\section*{Field-induced orientation of a non-polar linear molecule}

\textbf{Result.} A rigid linear molecule without permanent dipole has polarisabilities $\alpha_\parallel$ and $\alpha_\perp$ along and across its axis. Put $D=\alpha_\parallel-\alpha_\perp\neq0$ and $\bar\alpha=(\alpha_\parallel+2\alpha_\perp)/3$. In a static field $E$ acting on the molecule, the mean moment along the field is
\begin{equation}
p=E\left[\bar\alpha+\frac{2D^2E^2}{45kT}+\frac{2D^3E^4}{945(kT)^2}+\dots\right].
\label{weak}
\end{equation}
Orientation enters first at order $E^3$. At fixed number density $n$, the linear permittivity $\varepsilon_0+n\bar\alpha$ of a dilute gas therefore has no $1/T$ term.

\textbf{Premises.} Orientations follow classical Boltzmann statistics, the polarisabilities are independent of field and temperature, and the molecules are independent. SI units are used, with $\alpha=4\pi\varepsilon_0\alpha'$ and $\alpha'$ the polarisability volume. In the dilute gas the acting field is set equal to the macroscopic field.

\textbf{Dimensional analysis.} Since $\alpha E^2$ is an energy, the quantities $p,E,\alpha_\perp,D,kT$ form three dimensionless groups: $p/(DE)$, $\alpha_\perp/D$ and
\begin{equation}
x=\frac{DE^2}{2kT}.
\end{equation}
They are related by
\begin{equation}
\frac{p}{DE}=\frac{\alpha_\perp}{D}+A(x),\qquad A=\langle\cos^2\theta\rangle .
\label{scale}
\end{equation}

\textbf{Limits.}
\begin{align}
|x|\ll1:&\quad A=\frac13+\frac{4x}{45}+\frac{8x^2}{945}+\dots \label{small}\\
x\gg1:&\quad A=1-\frac1x-\frac1{2x^2}-\dots \label{large}\\
x=-y,\ y\gg1:&\quad A\simeq\frac1{2y}-\frac{e^{-y}}{\sqrt{\pi y}} \label{neg}
\end{align}
Weak fields, high temperatures and small $|D|$ all lead to (\ref{small}). Strong fields and low temperatures lead to (\ref{large}) or (\ref{neg}), according to the sign of $D$; large positive $D$ also leads to (\ref{large}). To leading correction,
\begin{equation}
\frac pE\simeq\alpha_\parallel-\frac{2kT}{E^2}\ (D>0),\qquad
\frac pE\simeq\alpha_\perp-\frac{kT}{E^2}\ (D<0).
\end{equation}

\textbf{Crossovers.} Define the crossover as the point where the linear part of (\ref{small}) meets the saturation value, 1 or 0. This gives $x=15/2$ or $x=-15/4$, hence
\begin{equation}
E_c=\sqrt{\frac{15kT}{D}}\ (D>0),\qquad E_c=\sqrt{\frac{15kT}{2|D|}}\ (D<0).
\end{equation}
For $D>0$ at fixed field, the same condition gives $T_c=DE^2/(15k)$.

$x$ is varied through both signs of $D$, and the full average $A$ is plotted together with the linear part of (\ref{small}), continued by the saturation values 0 and 1 beyond the crossovers; no other parameter enters. The full average follows the line near $x=0$ and approaches saturation gradually: it is 0.851 at $x=15/2$ and 0.126 at $x=-15/4$.

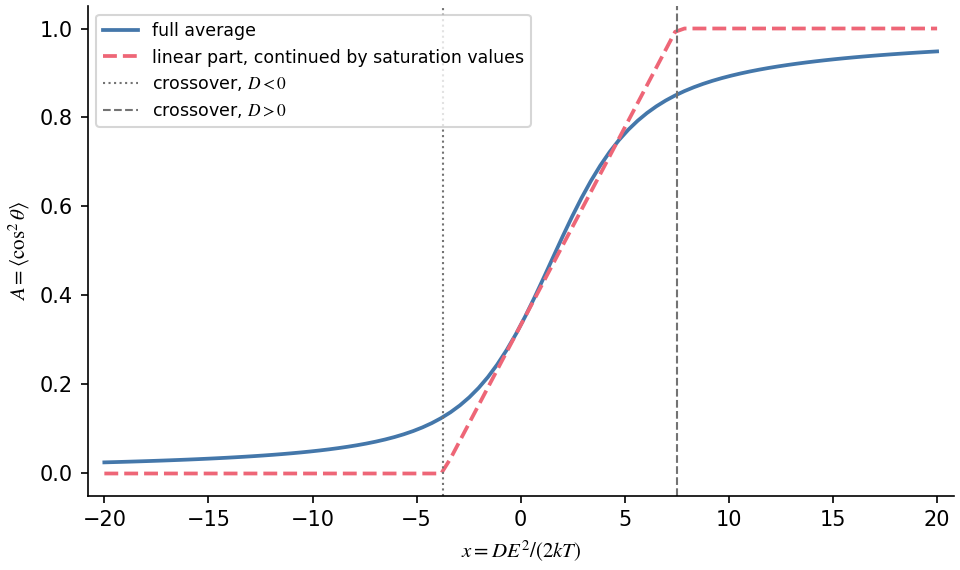

\textbf{Proof.} The energy is $U=-\tfrac12(\alpha_\perp+D\cos^2\theta)E^2$, and the moment along the field is $(\alpha_\perp+D\cos^2\theta)E$; averaging gives (\ref{scale}). With $u=\cos\theta$,
\begin{equation}
Z(x)=\int_0^1e^{xu^2}\,du,\qquad A=\frac{Z'}{Z}=\frac1{2x}\left(\frac{e^x}{Z}-1\right),
\label{closed}
\end{equation}
the last form by partial integration for $x\neq0$.

For small $x$, $Z=1+x/3+x^2/10+x^3/42+\dots$, and $Z'/Z$ gives (\ref{small}). Insertion in (\ref{scale}) gives (\ref{weak}).

For large positive $x$, substitute $v=1-u^2$ and expand $(1-v)^{-1/2}$:
\begin{equation}
Z\simeq\frac{e^x}{2x}\left(1+\frac1{2x}+\frac3{4x^2}+\dots\right).
\end{equation}
Equation (\ref{closed}) then gives (\ref{large}). For $x=-y$, $Z=\tfrac12\sqrt{\pi/y}\,\operatorname{erf}\sqrt y$; inserting this in (\ref{closed}) and letting $\operatorname{erf}\sqrt y\to1$ gives (\ref{neg}). $\square$

\textbf{Numbers for a model process gas.} Assumed polarisability volumes are $\alpha'_\parallel=$ 2.0 Å$^3$ and $\alpha'_\perp=$ 1.5 Å$^3$. The conditions are $T=$ 300 K, $n=$ 2.5 × 10²⁵ m$^{-3}$ and $E=$ 10⁷ V/m.

\begin{itemize}
\item Linear susceptibility $n\bar\alpha/\varepsilon_0$: 5.24 × 10⁻⁴.
\item Scaling parameter $x$: 6.72 × 10⁻⁷.
\item Relative orientational increase of $p/E$, $2D^2E^2/(45kT\bar\alpha)$: 1.79 × 10⁻⁸.
\item Next term of (\ref{weak}) relative to the orientational term, $2x/21$: 6.40 × 10⁻⁸.
\item Crossover field $E_c$: 3.34 × 10¹⁰ V/m, where (\ref{closed}) gives $A=$ 0.851.
\end{itemize}
The chosen field lies below $E_c$, on the weak-field side of the crossover.